# Critical oxidation rate for a fixed Ge dose on silicon

Let a Ge dose of equivalent pure thickness $Q$ lie in a Si crystal whose surface is being oxidised. The oxide interface advances into the crystal at speed $v$, and Ge and Si interdiffuse with a constant coefficient $D$. If the interface rejects all Ge, the steady profile at depth $z$ below the interface is

$$x(z)=\frac{Qv}{D}\,e^{-vz/D},$$

and this profile is physical if and only if

$$v\le v_c=\frac{D}{Q}.$$

At a sustained rate above $v_c$, part of the Ge must leave the crystal, either oxidised into a mixed oxide or trapped unoxidised in the oxide. Two derivations follow. The first solves for the steady profile. The second follows the moments of an evolving profile and also covers an initially pure Ge layer.

## Model and conventions

- $x$ is the atomic fraction of Ge, so $0\le x\le 1$, and the Si fraction is $1-x$.
- Ge and Si have the same atomic volume, and lattice sites are lost at the oxide interface alone. Amounts of either element can then be given as thicknesses of pure crystal.
- $y$ is a coordinate fixed in the crystal. The interface is at $y=s(t)$ with $s(0)=0$ and $v=ds/dt\ge 0$. The depth below the interface is $z=y-s(t)$.
- The crystal is deep: $x$ and its slope vanish as $z\to\infty$, fast enough for the integrals below to exist.
- The dose is $Q=\int_0^\infty x\,dz$.
- "Complete rejection" means that no Ge crosses the interface, so $Q$ is constant.

The speed $v$ measures loss of crystal, not growth of oxide. Under complete rejection every site lost is a Si site. If one unit of consumed Si thickness makes $\beta$ units of oxide thickness, the oxide grows at the rate $\beta v$.

In the crystal frame, Ge obeys Fick's second law,

$$\left.\frac{\partial x}{\partial t}\right|_y=D\,\frac{\partial^2x}{\partial y^2}.$$

## Route 1: zero flux in the frame of the interface

**Step 1. Change the frame.** At fixed $y$, the depth $z$ falls at the rate $v$. The chain rule gives

$$\left.\frac{\partial x}{\partial t}\right|_y=\left.\frac{\partial x}{\partial t}\right|_z-v\,\frac{\partial x}{\partial z},$$

and Fick's law becomes

$$\left.\frac{\partial x}{\partial t}\right|_z=D\,\frac{\partial^2x}{\partial z^2}+v\,\frac{\partial x}{\partial z}=-\frac{\partial J}{\partial z},\qquad J=-D\,\frac{\partial x}{\partial z}-vx.$$

Here $J$ is the Ge flux relative to the interface, divided by the site density and counted positive into the crystal. Its first term is diffusion. Its second term expresses that the interface approaches the atoms.

**Step 2. Use rejection.** In a steady state $J$ does not depend on $z$. Complete rejection sets $J=0$ at $z=0$, hence $J=0$ at every depth:

$$D\,\frac{dx}{dz}=-vx.$$

**Step 3. Integrate and fix the dose.** For $v>0$ the solution is $x=x_0e^{-vz/D}$, with decay length $D/v$. The dose condition reads

$$Q=x_0\int_0^\infty e^{-vz/D}\,dz=x_0\,\frac{D}{v},\qquad\text{so}\qquad x_0=\frac{Qv}{D}.$$

**Step 4. Impose the composition limit.** The profile falls with depth, so its largest value is $x_0$. The condition $x\le1$ holds everywhere if and only if $Qv/D\le1$, which is $v\le D/Q$.

**How Si reaches the oxide.** The Si flux relative to the interface, with the same sign convention, is

$$J_{\rm Si}=-D\,\frac{d(1-x)}{dz}-v(1-x)=D\,\frac{dx}{dz}-v+vx=-v.$$

Si therefore flows towards the interface at the rate $v$ at every depth, as the oxidation demands. At $v=v_c$ the surface fraction is $x_0=1$, the term $v(1-x)$ vanishes there, and diffusion carries the whole supply. The decay length is then $D/v_c=Q$.

The equality $v=v_c$ belongs to the limit set by transport. If the interface reaction requires $x_0\le x_m$ with $x_m<1$, Step 4 gives the tighter condition $v\le x_mD/Q$.

## Route 2: moments of an evolving profile

This route starts in the crystal frame and assumes no steady state at first. Define

$$M_n(t)=\int_{s(t)}^\infty (y-s)^n\,x(y,t)\,dy,\qquad M_0=Q.$$

The ratio $M_1/Q$ is the mean depth of the Ge below the interface.

**Step 1. Balance the first moment.** Differentiate $M_1$. The moving lower limit contributes nothing, because the weight $y-s$ is zero there. The weight itself changes at the rate $-v$. With Fick's law,

$$\frac{dM_1}{dt}=-vQ+D\int_s^\infty(y-s)\,\frac{\partial^2x}{\partial y^2}\,dy.$$

One integration by parts turns the last integral into $-\int_s^\infty(\partial x/\partial y)\,dy=x_s$, where $x_s(t)$ is the Ge fraction at the interface. Thus

$$\frac{dM_1}{dt}=D\,x_s-vQ.$$

This balance holds for a varying $v(t)$. It also holds if Ge crosses the interface, with $Q$ replaced by the current dose $Q(t)$, because no condition on the flux at the interface was used.

**Step 2. Obtain the steady profile.** For $n\ge2$, two integrations by parts give

$$\frac{dM_n}{dt}=n(n-1)D\,M_{n-2}-nv\,M_{n-1}.$$

Now let $v>0$ be constant, let the dose be conserved and let all moments be steady. Step 1 gives $x_s=Qv/D$. Setting $n=m+1$ in the higher balances gives

$$M_m=m\,\frac{D}{v}\,M_{m-1}\quad(m\ge1),\qquad\text{so}\qquad M_m=m!\left(\frac{D}{v}\right)^mQ.$$

For $0\le p<v/D$ these moments sum to

$$\int_0^\infty e^{-pz}x\,dz=\sum_{m=0}^\infty\frac{(-p)^m}{m!}M_m=\frac{Q}{1+pD/v}.$$

This is the Laplace transform of $(Qv/D)e^{-vz/D}$. A non-negative distribution whose moments grow no faster than $m!$ times a power $C^m$ is fixed by its moments, so the profile is the one stated at the top. Since $x_s\le1$, again $v\le D/Q$.

**Step 3. Find how close to the interface Ge can be packed.** Among all profiles with $0\le x\le1$ and dose $Q$, the pure layer has the smallest first moment. To see this, let $H(z)=1$ for $z<Q$ and $H(z)=0$ for $z>Q$. The product $(z-Q)(x-H)$ is never negative: both factors are non-positive for $z<Q$ and non-negative for $z>Q$. Also $\int_0^\infty(x-H)\,dz=0$. Therefore

$$0\le\int_0^\infty(z-Q)(x-H)\,dz=M_1-\frac{Q^2}{2}.$$

**Step 4. Bound the duration of a faster oxidation.** Let $v>D/Q$ be constant and let rejection be complete. Since $x_s\le1$, Step 1 gives $dM_1/dt\le-(vQ-D)$. The first moment falls at least this fast but cannot pass below $Q^2/2$. Complete rejection can therefore last no longer than

$$t_{\max}=\frac{M_1(0)-Q^2/2}{vQ-D}.$$

A buried or dilute dose can thus be rejected for a limited time above $v_c$. Rejection without a time limit requires $v\le D/Q$, and the steady profile shows that each such rate is possible.

## An initially pure Ge layer

A pure layer of thickness $Q$ has $M_1(0)=Q^2/2$, so $t_{\max}=0$: it has no reserve for a constant rate above $v_c$. More generally, integrate the first-moment balance for a varying rate and use $x_s\le1$ and $M_1(t)\ge Q^2/2$:

$$s(t)\le\frac{Dt}{Q}.$$

While rejection is complete, the mean rate since the start cannot exceed $v_c$, whatever the history $v(t)$.

The start itself is slower still. Complete rejection requires every atom removed to be Si. At $t=0$ the profile next to the interface is flat at $x=1$, so neither the interface nor diffusion delivers Si, and $v$ must start from zero. The steady profile can be used once interdiffusion has replaced the pure layer by that profile.

## What must happen above the critical rate

Suppose the oxidant supply holds $v$ constant above $D/Q(0)$, and let Ge leave the crystal but not return. Then $Q(t)$ never rises. Integrating the first-moment balance, with $x_s\le1$ and $M_1(t)\ge0$, gives

$$v\,t\,Q(t)\le v\int_0^tQ(t')\,dt'\le Dt+M_1(0),$$

$$Q(t)\le\frac{D}{v}+\frac{M_1(0)}{vt}.$$

At long times the crystal keeps at most the dose $D/v$, and at least $Q(0)-D/v$ has gone into the oxide. The profile $e^{-vz/D}$ contains exactly the dose $D/v$ and has $x_s=1$, so a crystal that has reached it can continue at the rate $v$ with complete rejection.

The balance does not decide the chemical state of the lost Ge. It may be oxidised or trapped as unoxidised Ge. If neither is allowed, the rate $v$ cannot be sustained.

## Worked case: a thin Ge layer on Si

An epitaxial Ge layer of thickness 2 nm on Si is oxidised at 800 °C. Temperature enters the model through $D$, for which the value 10⁻¹⁶ cm²/s is assumed. The results are those of this constant-$D$ model.

The critical rate is

$$v_c=\frac DQ,$$

which gives 0.00500 nm/s of consumed Si. The table compares three constant rates. Its third column is the surface fraction that complete rejection would demand in a steady state.

| Rate | $v$ (nm/s) | Demanded $Qv/D$ | Decay length $D/v$ (nm) | Steady complete rejection |
|---|---|---|---|---|
| $v_c/2$ | 0.00250 | 0.500 | 4 | possible |
| $v_c$ | 0.00500 | 1 | 2 | possible, at the limit |
| $2v_c$ | 0.0100 | 2 | 1 | impossible |

In the last row $D/v$ is also the largest dose that the crystal can keep at long times. At least 1 nm of the original Ge must then enter the oxide.

Only the curve for $2v_c$ rises above $x=1$, and it does so within 0.69 nm of the interface. The curves are the steady profiles $x(z)$ that complete rejection would demand at the three rates of the table, with $Q=$ 2 nm and $D=$ 10⁻¹⁶ cm²/s held fixed.

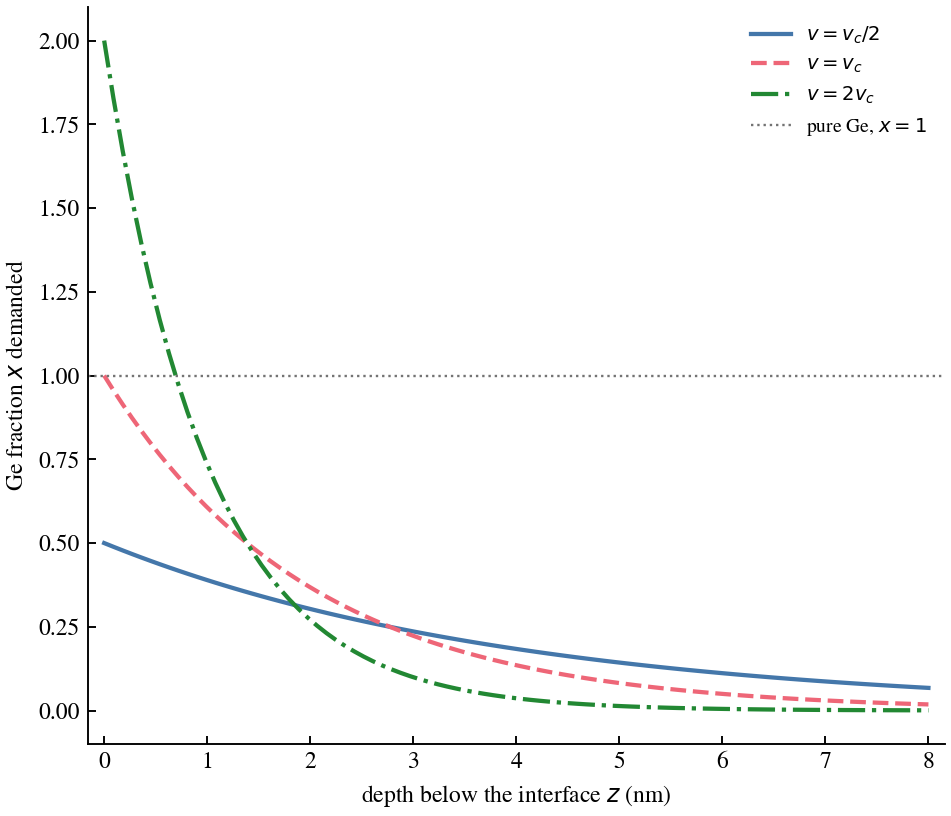

For an oxidation of 600 s that starts from the pure layer, the bound $s\le Dt/Q$ allows at most 3 nm of Si to be consumed with complete rejection. With an assumed thickness ratio $\beta=$ 2.2, the oxide can then be no thicker than 6.60 nm.

## What each route assumes

Both routes use Fick's law with constant $D$, equal atomic volumes, a deep crystal and the limit $x\le1$. They differ in the rest.

| | Route 1 | Route 2 |
|---|---|---|
| Time dependence | steady from the outset | arbitrary; steady in Step 2 |
| Rate | constant | may vary in the first-moment balance |
| Use of rejection | zero flux at the interface | constant dose |
| Extra mathematical premise | none beyond a normalisable profile | finite moments |
| What it gives | profile, Si flux and $v_c$ | profile, $v_c$, time limit and dose bound |

The constancy of $D$ enters Route 1 when the zero-flux equation is integrated to a single exponential. It enters Route 2 when $D$ is taken outside the moment integrals.

## Problems

**1. Oxide growth and crystal loss.** In the worked case, oxide grows steadily at 0.01 nm/s. Can the steady profile reject all Ge?

*Solution.* The rate to compare with $v_c$ is the crystal loss, $v=g/\beta$, where $g$ is the oxide growth rate. It is 0.00455 nm/s and lies below $v_c$. The surface fraction is $Qv/D=$ 0.909, so complete rejection is possible. Inserting $g$ in place of $v$ would give the opposite answer.

**2. The same dose in a dilute layer.** The same Ge dose is spread uniformly at the fraction $x_i=$ 0.2 in a surface layer. The rate is $2v_c$. How long can complete rejection last at most?

*Solution.* The layer has thickness $Q/x_i$, so $M_1(0)=Q^2/(2x_i)$. With $vQ-D=D$,

$$t_{\max}=\frac{Q^2}{2D}\left(\frac1{x_i}-1\right),$$

which is 800 s. This is an upper bound: the surface may reach $x=1$ earlier.

**3. Mean depth is not enough.** Apply $M_1\ge Q^2/2$ to the steady exponential profile. Why is the resulting condition weaker than $v\le D/Q$?

*Solution.* The profile has $M_1=QD/v$, so the inequality gives $v\le2D/Q$. It restricts the mean depth, whereas $x_s\le1$ restricts the composition at the interface. For $D/Q<v\le2D/Q$ the exponential passes the first test and fails the second.